\section*{Question}

\textbf{Why does the DMFT conductivity have no vertex corrections, and which plasma frequency does its sum rule give?}

I want to compute the plasma frequency of a transparent oxide electrode, with SrVO$_3$ in mind, from a dynamical mean-field (DMFT) self-energy. The recipe I was given is to drop the vertex corrections, fold two spectral functions with a ``transport function'' $\Phi$, and check the total weight against the $f$-sum rule. How can the vertex be dropped when the interaction is kept in the self-energy? Why is $\Phi$ proportional to the density of states in one version of the recipe and to $(D^2-\varepsilon^2)^{3/2}$ in another? Is there a model small enough to check this by hand? And does the plasma edge follow from the total weight or from the Drude peak?

\section*{Answer}

The current is odd in momentum, whereas a local vertex is fed by a momentum average, so the two do not couple. The sum rule of the bubble and the equation for $\Phi$ both follow from an integration by parts in $k$. A three-site ring with one side level per site shows the cancellation in closed form. In a metal built from the same self-energy, the plasma edge is bounded by the Drude weight, which is smaller than the total weight.

\subsection*{Conventions and the general statement}

Set $\hbar=k_B=1$. Take a translation-invariant, paramagnetic lattice of $N$ sites, with spacing $a$, volume $\Omega$ per site and one spin-degenerate band $\varepsilon_k=\varepsilon_{-k}$. Write $\langle\dots\rangle=N^{-1}\sum_k$, with a set of momenta that is symmetric under $k\to-k$. A uniform field along $x$ enters through the Peierls shift $k_x\to k_x+\varphi$, where $\varphi$ is the elementary charge $e$ times the vector potential. To second order it changes the band energy by $\varphi v_k+\varphi^2\varepsilon_k''/2$, with $v_k=\partial\varepsilon_k/\partial k_x$ odd in $k$ and $\varepsilon_k''=\partial^2\varepsilon_k/\partial k_x^2$.

The premise of DMFT is that the self-energy is a local functional of the site-diagonal Green function $G_{\rm loc}$. Then neither $\Sigma$ nor the irreducible particle-hole vertex $\Gamma=\delta\Sigma/\delta G_{\rm loc}$ depends on momentum. The Green function, spectral function and occupation per spin depend on $k$ through $\varepsilon=\varepsilon_k$:
\begin{equation}
G(\varepsilon,z)=\frac{1}{z+\mu-\varepsilon-\Sigma(z)},\qquad
A(\varepsilon,w)=-\frac{1}{\pi}\,{\rm Im}\,G(\varepsilon,w+i0),\qquad
n(\varepsilon)=\int dw\,A(\varepsilon,w)f(w).
\end{equation}
Here $\mu$ is the chemical potential, $w$ is measured from the Fermi level and $f$ is the Fermi function at temperature $T$.

A uniform, spin-independent probe with matrix element $\lambda_k$ is dressed into $\Lambda_k$ by the Bethe--Salpeter equation. In Matsubara frequencies, with the spin sum absorbed in $\Gamma$,
\begin{equation}\label{bse}
\Lambda_k(iw)=\lambda_k+T\sum_{w'}\Gamma(iw,iw';i\omega)\,
\big\langle G(\varepsilon_{k'},iw')\,G(\varepsilon_{k'},iw'+i\omega)\,\Lambda_{k'}(iw')\big\rangle .
\end{equation}
The second term does not depend on $k$. In the current correlator it is multiplied by $v_k\,G\,G$ and averaged over $k$. Since $GG$ is even and $v_k$ is odd, that average is zero, whatever the size and frequency dependence of $\Gamma$. What remains is the bubble $\Pi_{vv}(i\omega)=T\sum_w\langle v_k^2\,G(\varepsilon_k,iw)\,G(\varepsilon_k,iw+i\omega)\rangle$.

The Kubo formula, with a factor of two for spin and $z=\omega+i0$, reads
\begin{equation}\label{kubo}
\sigma(\omega)=\frac{2e^2}{\Omega}\,\frac{i}{z}\,\big[W+\Pi_{vv}(z)\big],\qquad
W=\langle\varepsilon_k''\,n(\varepsilon_k)\rangle .
\end{equation}
Inserting the spectral representation of $G$ gives
\begin{equation}\label{bubble}
{\rm Re}\,\sigma(\omega)=\frac{2\pi e^2}{\Omega}\Big[\int d\varepsilon\,\Phi(\varepsilon)\,S(\varepsilon,\omega)+(W-W_b)\,\delta(\omega)\Big],
\end{equation}
where
\begin{equation}\label{defs}
\Phi(\varepsilon)=\langle v_k^2\,\delta(\varepsilon-\varepsilon_k)\rangle,\qquad
S(\varepsilon,\omega)=\int dw\,A(\varepsilon,w)A(\varepsilon,w+\omega)\,\frac{f(w)-f(w+\omega)}{\omega},
\end{equation}
and $W_b=\int d\omega\int d\varepsilon\,\Phi S$ is the weight of the bubble over all real frequencies.

At fixed $\Sigma$ and $\mu$ one has $\partial G/\partial\varepsilon=G^2$. Therefore
\begin{equation}\label{sint}
\int d\omega\,S(\varepsilon,\omega)=-T\sum_wG(\varepsilon,iw)^2=-\frac{\partial n}{\partial\varepsilon},
\end{equation}
and the coefficient of the extra delta function is the average of a derivative:
\begin{equation}\label{rest}
W-W_b=\Big\langle\varepsilon_k''\,n+v_k^2\,\frac{\partial n}{\partial\varepsilon}\Big\rangle
=\Big\langle\frac{\partial}{\partial k_x}\big[v_k\,n(\varepsilon_k)\big]\Big\rangle .
\end{equation}
On an infinite lattice the average is an integral over a periodic zone, and it vanishes. The bubble then carries the whole $f$-sum,
\begin{equation}\label{fsum}
\int_0^\infty d\omega\,{\rm Re}\,\sigma(\omega)=\frac{\pi e^2}{\Omega}\,W\equiv\frac{\pi}{2}\,\epsilon_0\,\omega_p^2 ,
\end{equation}
where a delta function at $\omega=0$ counts half. This equation defines the sum-rule plasma frequency $\omega_p$.

\subsection*{The transport function}

On the infinite lattice, use $v_k\,\delta'(\varepsilon-\varepsilon_k)=-\partial_{k_x}\delta(\varepsilon-\varepsilon_k)$ and integrate by parts to obtain $d\Phi/d\varepsilon=\langle\varepsilon_k''\,\delta(\varepsilon-\varepsilon_k)\rangle$. For nearest-neighbour hopping on a $d$-dimensional hypercubic lattice, $\varepsilon_k=-2t\sum_{i=1}^d\cos k_ia$. The $d$ second derivatives add up to $-a^2\varepsilon_k$, and by cubic symmetry they contribute equally. With the density of states $\rho(\varepsilon)=\langle\delta(\varepsilon-\varepsilon_k)\rangle$,
\begin{equation}\label{ode}
\frac{d\Phi}{d\varepsilon}=-\frac{a^2}{d}\,\varepsilon\,\rho(\varepsilon),\qquad
W=-\frac{a^2}{d}\int d\varepsilon\,\varepsilon\,\rho(\varepsilon)\,n(\varepsilon).
\end{equation}
The total weight is thus proportional to minus the kinetic energy, and $\Phi$ is fixed by $\rho$ together with $\Phi=0$ below the band.

For $d\to\infty$ at fixed $t_*^2=2dt^2$, the central limit theorem makes $\rho$ a Gaussian of variance $t_*^2$. To leading order in $1/d$,
\begin{equation}
\rho=\frac{e^{-\varepsilon^2/2t_*^2}}{\sqrt{2\pi}\,t_*},\qquad \Phi=\frac{a^2t_*^2}{d}\,\rho .
\end{equation}
For a semicircular band of half-width $D$ we adopt Eq.~\eqref{ode} as the definition of $\Phi$, keeping $a$ and $d$ as parameters:
\begin{equation}\label{semi}
\rho=\frac{2}{\pi D^2}\sqrt{D^2-\varepsilon^2},\qquad
\Phi=\frac{2a^2}{3\pi d\,D^2}\,\big(D^2-\varepsilon^2\big)^{3/2}.
\end{equation}
This $\Phi$ vanishes at both band edges, so integrating $W_b=-\int d\varepsilon\,\Phi\,\partial n/\partial\varepsilon$ by parts gives $W_b=W$ again. Your two versions of the recipe solve the same differential equation for two different densities of states.

\subsection*{The smallest model: three sites, three side levels}

On a ring of one or two sites the allowed momenta are $0$ or $\pi/a$, where $v_k=0$. Three sites are therefore the fewest with a nonzero velocity. To make the self-energy depend on frequency, attach one side level $b_j$ to each ring orbital $c_j$. To produce a vertex, add the time-dependent Hartree potential of an on-site repulsion $U$. The model is defined, for each spin, by
\begin{equation}
H=\sum_{j=1}^{3}\Big[-t\big(c_j^\dagger c_{j+1}+{\rm h.c.}\big)+(U\delta n-\mu)\,c_j^\dagger c_j
+\Delta\,b_j^\dagger b_j+V\big(c_j^\dagger b_j+{\rm h.c.}\big)\Big],
\end{equation}
with $c_4=c_1$ and $\Delta>0$. Here $\delta n$ is the self-consistent deviation of the occupation of a $c$ orbital, per spin, from its equilibrium value. The field acts on the hopping $t$ and leaves the on-site terms unchanged. Eliminating the side levels gives
\begin{equation}\label{sigma}
\Sigma(z)=\frac{V^2}{z-\Delta}+U\delta n,\qquad \Gamma=U .
\end{equation}
Both are local, so the model meets the premise of Eq.~\eqref{bse}.

In equilibrium $\delta n=0$, and each momentum has a two-level Hamiltonian with diagonal entries $\xi=\varepsilon-\mu$ and $\Delta$ and off-diagonal entry $V$. Its levels $E_\pm$ and their weights $Z_\pm$ on the $c$ orbital are
\begin{equation}\label{levels}
E_\pm=\frac{\xi+\Delta\pm R}{2},\qquad
Z_\pm=\frac12\Big(1\pm\frac{\xi-\Delta}{R}\Big),\qquad
R=2\sqrt{V^2+(\xi-\Delta)^2/4}.
\end{equation}
They satisfy $Z_+Z_-=V^2/R^2$, $\partial E_\pm/\partial\varepsilon=Z_\pm$ and $\partial Z_-/\partial\varepsilon=-2Z_+Z_-/R$. The spectral function is $A=\sum_\pm Z_\pm\,\delta(w-E_\pm)$, so Eq.~\eqref{defs} becomes
\begin{equation}\label{smodel}
S=-\delta(\omega)\sum_\pm Z_\pm^2f'(E_\pm)
+\frac{V^2}{R^3}\,\big[f(E_-)-f(E_+)\big]\big[\delta(\omega-R)+\delta(\omega+R)\big].
\end{equation}
The first term is a Drude peak and the second an interband line. Differentiating $n=\sum_\pm Z_\pm f(E_\pm)$ with the relations above reproduces minus their combined weight, which confirms Eq.~\eqref{sint} at every temperature.

For numbers, assume $\mu=0$, $\Delta/t=1$, $V/t=2$, $U/t=3$ and $T=0$. The six levels are:
\begin{center}
\begin{tabular}{ccccccc}
\hline
$ka$ & $\varepsilon_k$ & $v_k$ & $E_-$ & $E_+$ & $R$ & $Z_-$\\
\hline
$0$ & $-2t$ & $0$ & $-3t$ & $2t$ & $5t$ & $4/5$\\
$2\pi/3$ & $t$ & $\sqrt3\,ta$ & $-t$ & $3t$ & $4t$ & $1/2$\\
$-2\pi/3$ & $t$ & $-\sqrt3\,ta$ & $-t$ & $3t$ & $4t$ & $1/2$\\
\hline
\end{tabular}
\end{center}
The three lower levels are filled and the three upper ones are empty, so $n=Z_-$.

\subsection*{Solving the vertex equation on the ring}

Apply a probe $h\sum_k\lambda_kc_k^\dagger c_k$ of small amplitude $h$ and frequency $z$. The orbital $c_k$ feels the total potential $h\Lambda_k=h\lambda_k+U\delta n$. By first-order perturbation theory between its two levels, its occupation changes by $p_k\,h\Lambda_k$, where
\begin{equation}\label{pk}
p_k(z)=Z_+Z_-\Big(\frac{1}{z-R}-\frac{1}{z+R}\Big)=\frac{V^2}{R}\,\frac{2}{z^2-R^2} .
\end{equation}
Self-consistency means $\delta n=h\langle p_k\Lambda_k\rangle$. Equation~\eqref{bse} has thus become three linear equations, $\Lambda_k=\lambda_k+U\langle p_{k'}\Lambda_{k'}\rangle$. Define $\Pi_{\lambda\lambda'}=\langle\lambda_k\,p_k\,\lambda_k'\rangle$, with the index 1 standing for $\lambda_k=1$. Multiplying the equations by $p_k$ and averaging gives the dressed vertex and the full response $\chi_{\lambda\lambda}=\langle\lambda_kp_k\Lambda_k\rangle$:
\begin{equation}\label{ladder}
\Lambda_k=\lambda_k+\frac{U\,\Pi_{1\lambda}}{1-U\,\Pi_{11}},\qquad
\chi_{\lambda\lambda}=\Pi_{\lambda\lambda}+\frac{U\,\Pi_{1\lambda}^2}{1-U\,\Pi_{11}} .
\end{equation}
The table supplies all the ingredients:
\begin{align}
\Pi_{11}&=\frac{t}{3}\Big[\frac{8}{5\,(z^2-25t^2)}+\frac{4}{z^2-16t^2}\Big], &
\Pi_{1v}&=0,\\
\Pi_{1\varepsilon}&=\frac{t^2}{3}\Big[-\frac{16}{5\,(z^2-25t^2)}+\frac{4}{z^2-16t^2}\Big], &
\Pi_{vv}&=\frac{4t^3a^2}{z^2-16t^2}.
\end{align}

\emph{The current, $\lambda_k=v_k$.} The field moves charge onto the $c$ orbital at one of the momenta $\pm2\pi/3a$ and removes the same amount at the other. The site occupation does not change, so the interaction has nothing to respond to. Hence $\Lambda_k=v_k$ and $\chi_{vv}=\Pi_{vv}$, and the optical line stays at $4t$ for every $U$.

\emph{An even probe, $\lambda_k=\varepsilon_k$.} This probe modulates the hopping amplitude, and $\Pi_{1\varepsilon}$ does not vanish. Its static vertex is shifted by $\Lambda_k-\lambda_k=-0.0928\,t$. The resonances move from $4t$ and $5t$ to the zeros of $1-U\Pi_{11}$, which lie at $4.38\,t$ and $5.24\,t$. The vertex is therefore present in the model, and its absence from $\sigma$ is a selection rule.

\emph{The current with parity broken.} Thread the ring with a static flux that shifts each $ka$ by $\pi/6$, and measure $\delta n$ from the new equilibrium. The band energies become $-\sqrt3\,t$, $\sqrt3\,t$ and $0$, with velocities $ta$, $ta$ and $-2ta$. The momenta no longer pair up, and Eq.~\eqref{ladder} gives a static correction $\Lambda_k-v_k=0.0299\,ta$. On this finite ring, locality without the symmetry $k\to-k$ is thus not sufficient to remove the vertex correction.

\subsection*{The sum rule on the ring}

Return to zero flux. Since $\varepsilon_k''=-a^2\varepsilon_k$, the total weight is
\begin{equation}
W=\frac{a^2}{3}\Big(2t\cdot\frac45-2\cdot t\cdot\frac12\Big)=\frac{ta^2}{5}.
\end{equation}
Insert this and $\Pi_{vv}$ into Eq.~\eqref{kubo} and expand in partial fractions:
\begin{equation}\label{ring}
{\rm Re}\,\sigma(\omega)=\frac{2\pi e^2}{\Omega}\,ta^2\Big[\frac18\,\delta(\omega-4t)+\frac18\,\delta(\omega+4t)-\frac1{20}\,\delta(\omega)\Big].
\end{equation}
For comparison, the general formula \eqref{bubble} takes $\Phi=2t^2a^2\,\delta(\varepsilon-t)$ from the table and $S=[\delta(\omega-4t)+\delta(\omega+4t)]/16t$ from Eq.~\eqref{smodel}. Their product gives the same two lines, each of weight $ta^2/8$, so $W_b=ta^2/4$.

The remainder $W-W_b=-ta^2/20$ is the term \eqref{rest}, which survives because a sum over three momenta is not an integral. By the Hellmann--Feynman theorem, $\langle v_kn\rangle$ is the derivative of the ground-state energy per site and spin with respect to $\varphi$. The remainder is then the second derivative, in which $U$ does not appear because $\Pi_{1v}=0$. Diagonalising the $6\times6$ real-space Hamiltonian at the small flux $\varphi a=0.002$ gives $-0.0500\,ta^2$ for this curvature, in agreement with Eq.~\eqref{ring}.

For a ring of any length with the same parameters, the lower levels remain filled and the upper ones empty, so $W=-a^2\langle\varepsilon_kZ_-\rangle$ and $W_b=2\langle V^2v_k^2/R^3\rangle$:
\begin{center}
\begin{tabular}{ccc}
\hline
$N$ & $W/ta^2$ & $W_b/ta^2$\\
\hline
3 & 0.20000 & 0.25000\\
4 & 0.21063 & 0.22827\\
6 & 0.21496 & 0.21444\\
$\infty$ & 0.21487 & 0.21487\\
\hline
\end{tabular}
\end{center}
In the last row, $\rho=1/(\pi\sqrt{4t^2-\varepsilon^2})$ and $\Phi=a^2\sqrt{4t^2-\varepsilon^2}/\pi$, which obey Eq.~\eqref{ode} with $d=1$. The two parts of the general statement therefore rest on different premises. The vertex drops out for any symmetric set of momenta, while $W_b=W$ and the equation for $\Phi$ use the continuous zone.

\subsection*{Plasma frequencies of a model electrode}

Now combine the self-energy \eqref{sigma} with the semicircular band \eqref{semi} at $T=0$. Assume $M=3$ identical, independent copies of the band and its side levels, one electron per cell, $d=3$ and $\Omega=a^3$. Assume also $a=0.4$~nm, $D=1.5$~eV, $\Delta=2$~eV, $V=2$~eV, and a constant background permittivity $\kappa_b=4$ for all other transitions. The results below belong to this model and are not values for SrVO$_3$.

The upper level is empty, since $E_+>\Delta>0$. The lower level crosses the Fermi level at $\xi=V^2/\Delta$, that is, at the band energy $\varepsilon_F=\mu+V^2/\Delta$. Counting the electrons on both $c$ and $b$ orbitals gives $M\int_{-D}^{\varepsilon_F}\rho\,d\varepsilon=1/2$ per spin, so $\varepsilon_F=-0.553\,D$, independent of $V$. The occupation is $n=Z_-$ below $\varepsilon_F$ and zero above it. Its jump is the quasiparticle weight
\begin{equation}
Z=Z_-(\varepsilon_F)=\frac{\Delta^2}{\Delta^2+V^2}=\frac{1}{1-\Sigma'(0)}=0.50.
\end{equation}
In Eq.~\eqref{smodel}, $Z_-^2\,\delta(E_-)=Z\,\delta(\varepsilon-\varepsilon_F)$, because $\partial E_-/\partial\varepsilon=Z_-$. The Drude and interband weights are therefore
\begin{equation}\label{split}
W_D=Z\,\Phi(\varepsilon_F),\qquad
W_I=2\int_{-D}^{\varepsilon_F}d\varepsilon\,\Phi(\varepsilon)\,\frac{V^2}{R^3}.
\end{equation}
An integration by parts turns their sum into the kinetic-energy integral $W$ of Eq.~\eqref{ode}. For $V=0$ the whole weight is $W_0=\Phi(\varepsilon_F)$ and lies in the Drude peak.

Each weight $W_X$ defines a frequency $\omega_X$ as in Eq.~\eqref{fsum}. With the $M$ copies included and $\hbar$ restored, $(\hbar\omega_X)^2=2e^2MW_X/(\epsilon_0a^3)$, where $W_X$ is an energy times a length squared.
\begin{center}
\begin{tabular}{lcc}
\hline
Contribution & $W_X/a^2$ (meV) & $\hbar\omega_X$ (eV)\\
\hline
Band with $V=0$, $\omega_0$ & 61.33 & 4.08\\
Drude peak, $\omega_D$ & 30.66 & 2.88\\
Interband, $\omega_I$ & 2.30 & 0.79\\
Total from the kinetic energy, $\omega_p$ & 32.97 & 2.99\\
\hline
\end{tabular}
\end{center}
The weights of the second and third rows add up to that of the fourth, so $\omega_p^2=\omega_D^2+\omega_I^2$, while $\omega_D=\sqrt Z\,\omega_0$. The total is smaller than $W_0$, because $\varepsilon<0$ and $Z_-<1$ throughout the occupied range in Eq.~\eqref{ode}. The sum rule thus ties the optical weight to the kinetic energy, and both change with the self-energy.

The relative permittivity is $\kappa=\kappa_b+i\sigma/(\epsilon_0\omega)$. Returning to $\hbar=1$ and inserting Eqs.~\eqref{kubo}, \eqref{pk} and \eqref{split}, one finds below the interband threshold
\begin{equation}\label{kappa}
\kappa(\omega)=\kappa_b-\frac{\omega_D^2}{\omega^2}
+\frac{2e^2M}{\epsilon_0a^3}\int_{-D}^{\varepsilon_F}d\varepsilon\,\frac{V^2}{R^3}\,\frac{2\Phi(\varepsilon)}{R^2-\omega^2} .
\end{equation}
Interband absorption covers the values of $R$ in the occupied range, from 4.00 to 4.06~eV. Below that range $\kappa$ is real and increases monotonically from $-\infty$. Its zero is the plasma edge $\omega_s$, at $\hbar\omega_s=1.434$~eV, or a vacuum wavelength of 864 nm. Light does not propagate in the model below the edge, and it propagates without absorption between the edge and the interband threshold. For $V=0$ the edge would lie at $\hbar\omega_0/\sqrt{\kappa_b}=2.04$~eV, or 608 nm, so the self-energy moves it to longer wavelength.

The integral in Eq.~\eqref{kappa} is positive below the threshold, and $W_D<W$. Hence
\begin{equation}
\omega_s<\frac{\omega_D}{\sqrt{\kappa_b}}<\frac{\omega_p}{\sqrt{\kappa_b}},
\end{equation}
and the three energies are 1.434, 1.442 and 1.496~eV. The Drude weight $Z\,\Phi(\varepsilon_F)$ gives the closer bound on the edge. The rest of the $f$-sum, here 7.0 percent of it, lies above the edge and lowers it by adding to the background permittivity.

The full permittivity of Eq.~\eqref{kappa} crosses zero almost together with the curve that keeps only $\kappa_b$ and the Drude term, as the plot against photon energy shows for $V=2$~eV, $\Delta=2$~eV and $\kappa_b=4$. Putting the whole $f$-sum into the Drude term would place the edge 61 meV too high, compared with 8 meV for the Drude weight. For $V=0$ the permittivity stays negative up to 2.04~eV.

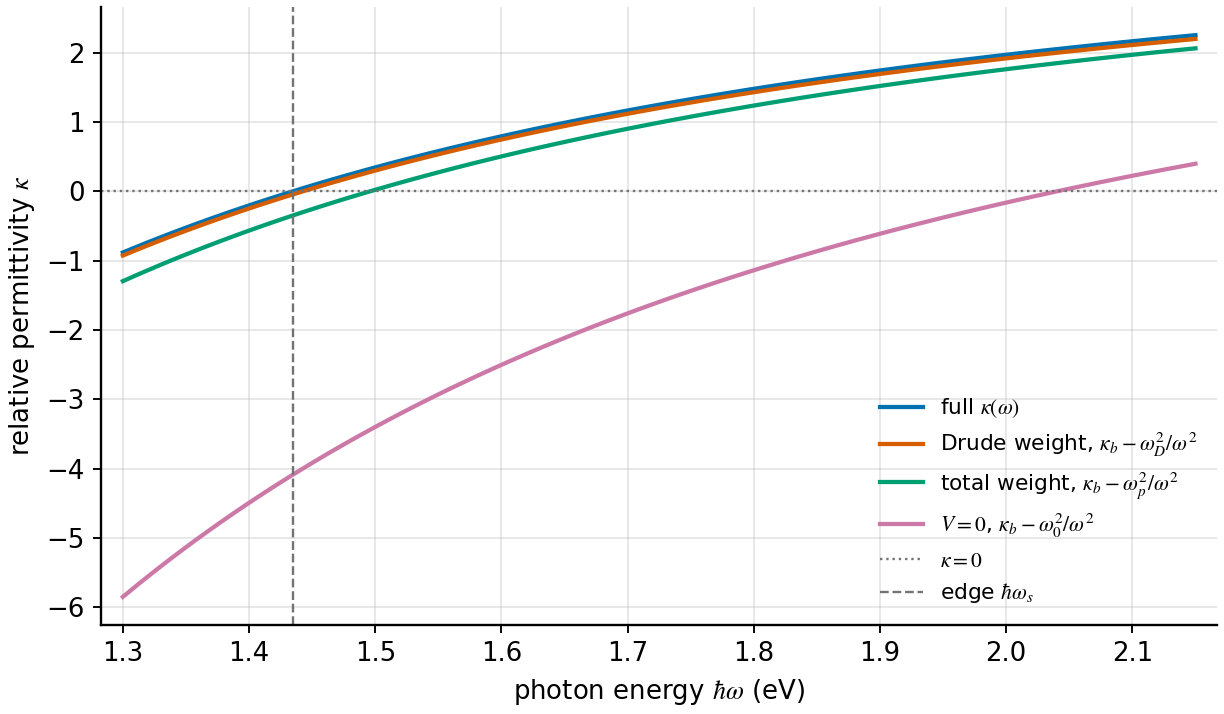

